Power carried by a TE slab mode: a wrong attempt and its repair

The attempt in lines (W1) to (W3) below reaches a wrong answer. The mode it starts from is sound. At each "Predict", work out the next step before reading on.

The mode

Take lossless, isotropic, nonmagnetic layers with frequency-independent indices. A core of index n₁ fills 0 < x < h, between a semi-infinite substrate (s) and cover (c) of lower indices n_s and n_c. Nothing depends on y. A bound TE mode travels along z with

E_y = E(x) cos ψ, ψ = βz − ωt,

so E(x) is a peak amplitude. With k₀ = ω/c it obeys

E″ + (k₀²n² − β²)E = 0. (1)

In the core, E = E₀ cos(κx − φ_s), with κ² = k₀²n₁² − β². Outside, E decays exponentially at the rates γ_j = √(β² − k₀²n_j²), where j = s, c. Continuity of E and E′ gives tan φ_j = γ_j/κ and κh = φ_s + φ_c + mπ, with 0 < φ_j < π/2 and m = 0, 1, 2, … Faraday's law gives

H_x = −(β/(ωμ₀)) E cos ψ, H_z = (E′/(ωμ₀)) sin ψ. (2)

Predict: what is I = ∫E² dx, taken over all three layers?

The core contributes E₀²[h/2 + (sin 2φ_s + sin 2φ_c)/(4κ)], and each tail contributes E₀² cos²φ_j/(2γ_j). Since sin 2φ_j/(4κ) = sin²φ_j/(2γ_j), the terms belonging to each interface add to E₀²/(2γ_j). Hence

I = E₀² h_eff/2, h_eff = h + 1/γ_s + 1/γ_c. (3)

The wrong attempt

We want P, the time-averaged power per unit width along y.

(W1) The Poynting flux along the guide is S_z = −E_y H_x.

(W2) Inserting the amplitudes, its time average is ⟨S_z⟩ = βE²/(ωμ₀).

(W3) Integrating with (3), P_wrong = βE₀² h_eff/(2ωμ₀).

Predict: the units are right, so what physical bound could expose this answer?

The symptom

The energy density is u = ½ε₀n²E_y² + ½μ₀(H_x² + H_z²). Because a² + b² ≥ 2ab, the flux satisfies |S_z| ≤ (c/n)u at every point and instant. Let U be the mean stored energy per unit length and width. The transport speed P/U then cannot exceed c divided by the smallest index.

To find U, freeze the field and average u over one guided wavelength, 2π/β:

U = ¼ε₀∫n²E² dx + ∫(β²E² + E′²) dx/(4ω²μ₀).

Multiplying (1) by E and integrating by parts shows that the two terms are equal. Thus U = ½ε₀ε_av I, where ε_av = ∫n²E² dx/I. With n_eff = β/k₀,

P_wrong/U = 2c n_eff/ε_av.

Now model a silicon nitride slab in silica, with h = 50 nm and vacuum wavelength 1550 nm. Assume indices n₁ = 2.0 for the core and n₂ = 1.45 on both sides; all the numbers below belong to this model. For m = 0, the matching conditions reduce to

q = V cos q, where q = κh/2 and V = (k₀h/2)√(n₁² − n₂²).

Here V = 0.1396 and q = 0.1383. These give n_eff = 1.462, a decay length 1/γ = 1299 nm on each side, and h_eff = 2649 nm. The core holds a fraction Γ = [h + sin(κh)/κ]/h_eff = 0.0375 of I, so ε_av = n₂² + Γ(n₁² − n₂²) = 2.174.

The attempt therefore moves energy at 1.35 c. This exceeds the bound c/n₂ = 0.690 c, and even the speed of light in vacuum.

Predict: which line is responsible?

The faulty line

It is (W2). Inserting the real fields into (W1) gives

S_z = (β/(ωμ₀)) E² cos²ψ.

At a fixed plane this flux swings between zero and βE²/(ωμ₀). Line (W2) took the crest for the mean, omitting the factor ½ that time averaging of peak amplitudes requires. The 2 in the denominator of (W3) does not supply it: that factor came from the integral over x in (3).

The mended derivation

Predict: what does cos²ψ contribute over one period?

Write cos²ψ = (1 + cos 2ψ)/2. The oscillating part averages to zero, leaving

⟨S_z⟩ = βE²/(2ωμ₀).

Integrating with (3) gives, for a bound TE mode of any order m,

P = βE₀² h_eff/(4ωμ₀).

One factor ½ comes from time and the other from the transverse profile. The transport speed becomes P/U = c n_eff/ε_av = 0.673 c, below the bound. Solving the mode condition at neighbouring frequencies gives the same value for the group velocity: dω/dβ = 0.673 c.

The mended speed P/U coincides with the group velocity and stays below the bound c/n₂ at every thickness shown, while P_wrong/U lies above the bound throughout. The curves follow the m = 0 mode as h varies, with n₁ = 2.0, n₂ = 1.45 and the wavelength held at 1550 nm. As the core thins and the field spreads into the silica, P/U approaches c/n₂ and the attempt approaches twice that.

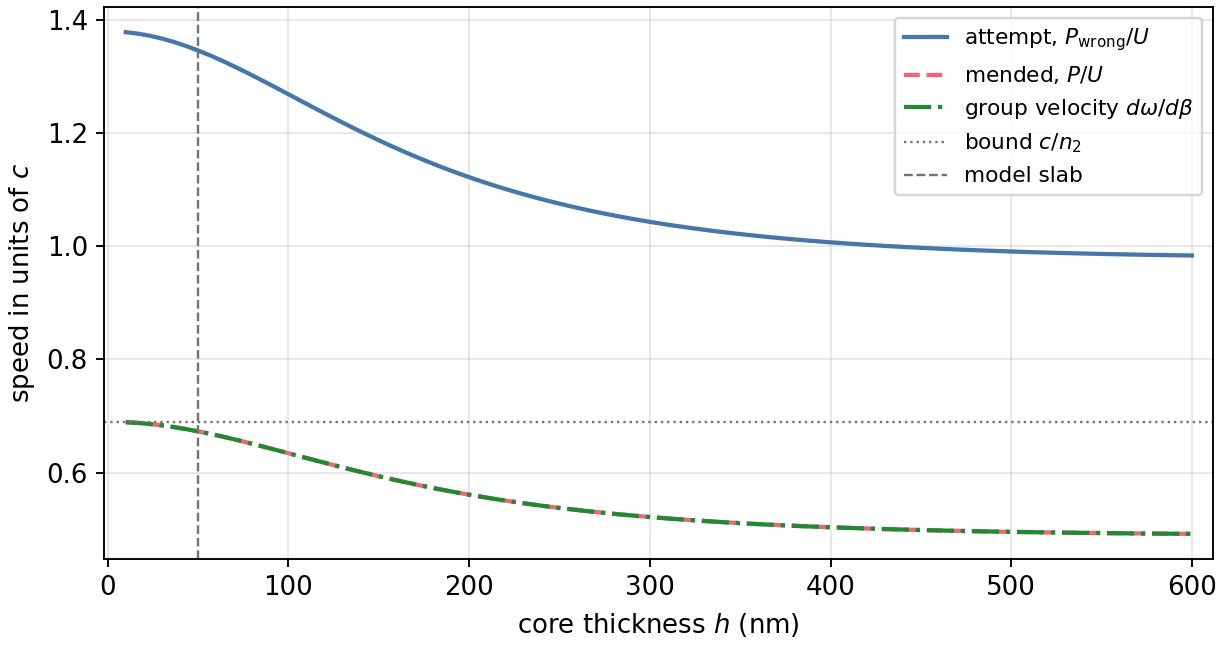

The size of the error

For E₀ = 10⁶ V/m, the model slab carries 2.57 mW per µm of width, whereas the attempt claims 5.14 mW per µm. The ratio P_wrong/P is 2, whatever the thickness, indices or wavelength.

Predict: if the power is given and the field is inferred, how large is the error?

Since E₀ = √(4ωμ₀P/(βh_eff)), the wrong formula makes the field too small by a factor √2. At 1 mW per µm it gives 4.41 × 10⁵ V/m instead of 6.24 × 10⁵ V/m, which is 29.3 % too low.